Question: By how much do the polar axes miss a right angle at a 90° twin wall?

I am trying to understand the domain walls in a tetragonal ferroelectric with cell edges a, a and c, where c > a and the polarisation lies along c. Two domains have their c edges along different pseudo-cubic directions, and they are joined coherently on a {101} plane. I would have expected the two polar axes to be perpendicular, but I am told that they miss a right angle by

    δ = 2 arctan(c/a) − 90°,

and that this is about c/a − 1 radians when the tetragonality is small. Where does the formula come from, which way does the lattice turn, and how far can I trust the approximation? I have strongly tetragonal BiCoO₃ in mind, but I have no measured cell edges for it.

Answer

The rotation comes from fitting two differently oriented rectangles together along their diagonals. The diagonals have equal length but make different angles with the cell edges, so one lattice has to turn before they coincide. The turn is δ. Below I derive it from the coherence condition, find the angle between the polarisation vectors, and then bound the error of c/a − 1.

PREMISES AND CONVENTIONS

(i) Each domain is homogeneous and unstrained right up to the wall. Its cell is a rectangular box with edges a, a, c, and c > a > 0.

(ii) Material points carry labels p = (u, v, w), which count cell edges along the three pseudo-cubic directions. Fractional labels denote points inside a cell. In domain 1 the c edge belongs to the third label, in domain 2 to the first. Plane indices such as (101) refer to these common labels.

(iii) The wall is a plane of zero thickness. It is coherent: a material point on it has the same labels and the same position whether it is counted with domain 1 or with domain 2.

(iv) The domains may be turned relative to each other by a proper rotation R, that is, a rotation without reflection.

I take Cartesian axes x, y, z along the cell edges of domain 1 and put the origin of both labels and positions on the wall. The position of the point p is then

    in domain 1:  A₁p = (au, av, cw)
    in domain 2:  R A₂p, with A₂p = (cu, av, aw).

There is no extra translation, because coherence at the origin sets it to zero. Angles are in radians unless a degree sign is written.

STEP 1. WHICH PLANES CAN BE COHERENT

For every label vector p in the wall, coherence demands

    A₁p = R A₂p.

A rotation preserves length, so A₁p and A₂p must be equally long:

    a²u² + a²v² + c²w² = c²u² + a²v² + a²w².

The terms in v cancel, and what remains is

    (c² − a²)(w² − u²) = 0.

Since c > a, every point of the wall satisfies w = −u or w = u. Each of these equations describes a plane in label space. The wall is itself a plane through the origin, and it must coincide with one of the two. To see this, suppose it contained a point p off the first plane and a point q off the second. Then p would lie on the second plane and q on the first, and their sum p + q would lie on neither, although it belongs to the wall. That is a contradiction.

The candidates are therefore u + w = 0, which is (101), and u − w = 0, which is (10−1). Both belong to the {101} family. I take (101) first.

STEP 2. THE ROTATION THAT CLOSES THE WALL

The plane u + w = 0 is spanned by the label vectors (0, 1, 0) and (1, 0, −1). Because all the maps are linear, coherence on these two vectors gives coherence on the whole plane.

For the first vector, A₁p and A₂p both equal (0, a, 0). So R must leave the y axis fixed, and it is a rotation about y.

For the second vector,

    A₂p = (c, 0, −a)
    A₁p = (a, 0, −c).

These are the two cell diagonals, both of length L = √(a² + c²). R has to carry the first into the second.

Measure angles in the xz plane from +x, counted positive towards +z. The diagonal (c, 0, −a) lies at −arctan(a/c), and the diagonal (a, 0, −c) lies at −arctan(c/a). The required turn is the second angle minus the first:

    turn = −arctan(c/a) + arctan(a/c).

For positive a and c, arctan(a/c) = π/2 − arctan(c/a). Hence

    turn = −[2 arctan(c/a) − π/2] = −δ,

    δ = 2 arctan(c/a) − π/2.

As c/a > 1, arctan(c/a) lies between π/4 and π/2, so δ lies between 0 and π/2. The minus sign of the turn says that the lattice of domain 2 rotates from +x towards −z. Its edge directions become

    R x̂ = (cos δ, 0, −sin δ)
    R ŷ = ŷ
    R ẑ = (sin δ, 0, cos δ).

The sine and cosine follow without any arctangent. The scalar product of the two diagonals is 2ac, and dividing by L² gives the cosine. For the sine, write θ = arctan(c/a), so that δ = 2θ − π/2 and sin δ = −cos 2θ = (tan²θ − 1)/(tan²θ + 1). Thus

    cos δ = 2ac/(a² + c²)
    sin δ = (c² − a²)/(a² + c²)
    tan δ = (c/a − a/c)/2.

STEP 3. THE ANGLE BETWEEN THE POLAR AXES

The polar axis of domain 1 is along ẑ. That of domain 2 was along x̂ before the rotation, and is along R x̂ after it. Their scalar product is

    ẑ · R x̂ = −sin δ = cos(π/2 + δ).

The directed axes ẑ and R x̂ therefore enclose π/2 + δ. If one arrow is reversed, the angle becomes π − (π/2 + δ) = π/2 − δ. As undirected lines, the polar axes cross at the acute angle π/2 − δ. Either way, the departure from a right angle is δ.

Which of the two angles applies to the polarisation vectors depends on the wall charge. Let both domains have polarisation of the same magnitude P along their polar axes. The unit normal of the wall is perpendicular to ŷ and to (a, 0, −c), so

    n = (c, 0, a)/L.

The normal components of the two directed axes are

    n · ẑ = a/L
    n · R x̂ = (c cos δ − a sin δ)/L = a/L.

The last equality is the x component of the condition that R carries (c, 0, −a) into (a, 0, −c). With P₁ = Pẑ and P₂ = P R x̂, the normal component of polarisation is continuous and the wall carries no bound charge. This is the head-to-tail arrangement, and its polarisation vectors enclose π/2 + δ. Reversing one of them gives a bound charge density of magnitude 2(a/L)P and the angle π/2 − δ.

STEP 4. TWO CHECKS OF THE GEOMETRY

First check: the jump across the wall. Continue the lattice of domain 1 beyond the wall and compare it with the lattice of domain 2. Inserting the sine and cosine from step 2 gives, for any label vector p,

    R A₂p − A₁p = (u + w) sin δ (a, 0, −c).

The right-hand side vanishes on u + w = 0, so the wall is coherent. Elsewhere the displacement is parallel to the wall. The distance of the point A₁p from the wall is |n · A₁p| = ac|u + w|/L, while the displacement has length |u + w| L sin δ. Their ratio is the shear that turns one domain into the other:

    shear = L² sin δ/(ac) = c/a − a/c = 2 tan δ.

The shear is thus twice the tangent of the lattice rotation, and the two quantities should be kept apart.

Second check: the mirror. Reflection in the wall sends a vector g to Mg = g − 2(n · g)n. Applied to the edge directions of domain 1, it gives

    M x̂ = −R ẑ
    M ŷ = R ŷ
    M ẑ = −R x̂.

The reflection sends the c edge to a c edge and the a edges to a edges. The two lattices are mirror images in the wall, which is what makes it a twin wall.

STEP 5. SMALL TETRAGONALITY, WITH AN ERROR BOUND

Write r = c/a and e = r − 1 > 0. The derivative of 2 arctan s is 2/(1 + s²), and δ = 0 at r = 1. Therefore

    δ = ∫ from 1 to r of 2/(1 + s²) ds.

For s > 1 the integrand is smaller than 1. It is also larger than 2 − s, because

    2/(1 + s²) − (2 − s) = s(s − 1)²/(1 + s²) > 0.

Integrating both bounds from 1 to 1 + e gives

    e − e²/2 < δ < e.

So c/a − 1 overestimates the rotation, by less than e²/2. Relative to e the error is less than e/2, which tends to zero with e. This proves δ ≈ c/a − 1 for small tetragonality, with δ in radians. For a strongly tetragonal cell, use the arctangent.

STEP 6. WHAT THE ROTATION DOES TO A DOMAIN PATTERN

Parallel walls. Let domain 2 be a lamella between two parallel (101) walls, with a third domain behind it that has its c edge along the third label, like domain 1. Call the rotation of the third domain Q. Coherence at the second wall requires Q A₁p = R A₂p for all label differences p in the wall plane, and the first wall gives R A₂p = A₁p. So Q leaves two independent vectors fixed, and a proper rotation that does this is the identity. The lattice turns by δ at the first wall and turns back at the second.

Crossed walls. On the other plane, u − w = 0, the diagonal (c, 0, a) must be carried into (a, 0, c). The same calculation gives a turn of +δ instead of −δ. A domain 2 attached on (101) and one attached on (10−1) to the same domain 1 thus differ in orientation by 2δ. Since 0 < 2δ < π, these orientations are different, and one unstrained domain 2 cannot be joined coherently to one unstrained domain 1 on both planes.

Bent lattice planes. The lattice row along the first label runs along x̂ in domain 1 and along R x̂ in domain 2. A lattice plane w = constant therefore bends by δ where it crosses the wall. Over a row of length ℓ in domain 2, its height along z changes by ℓ sin δ.

NUMERICAL ILLUSTRATION

As there are no measured edges for BiCoO₃ here, I use a model strongly tetragonal ferroelectric with assumed edges a = 3.7 Å and c = 4.7 Å. The numbers below belong to this model, not to BiCoO₃ itself.

    c/a = 1.27
    arctan(c/a) = 51.8°
    δ = 2 arctan(c/a) − 90° = 13.6°

The polarisation vectors at the uncharged wall enclose 103.6°. With one of them reversed they enclose 76.4°.

The linear estimate is c/a − 1 = 0.270 rad, or 15.5°. It is too large by 1.9°, which respects the bound e²/2 = 2.1° from step 5.

The lattice rotation δ is plotted below in degrees against c/a, together with the linear estimate e = c/a − 1 and the lower bound e − e²/2; the vertical line marks the model cell at c/a = 1.27. All three curves merge as c/a approaches 1. With growing tetragonality the linear estimate rises further and further above the exact rotation, while the lower bound stays much closer to it.

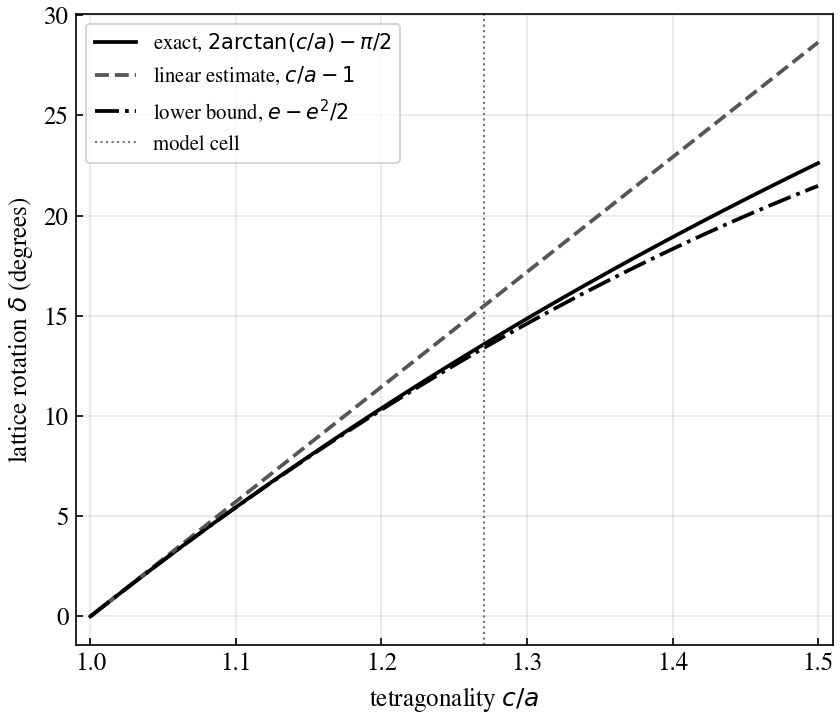

The shear is c/a − a/c = 0.483. Along a row of assumed length ℓ = 10 nm in domain 2, the bent lattice plane changes height by ℓ sin δ = 2.35 nm.

For this model cell, the two polar axes miss a right angle by 13.6°.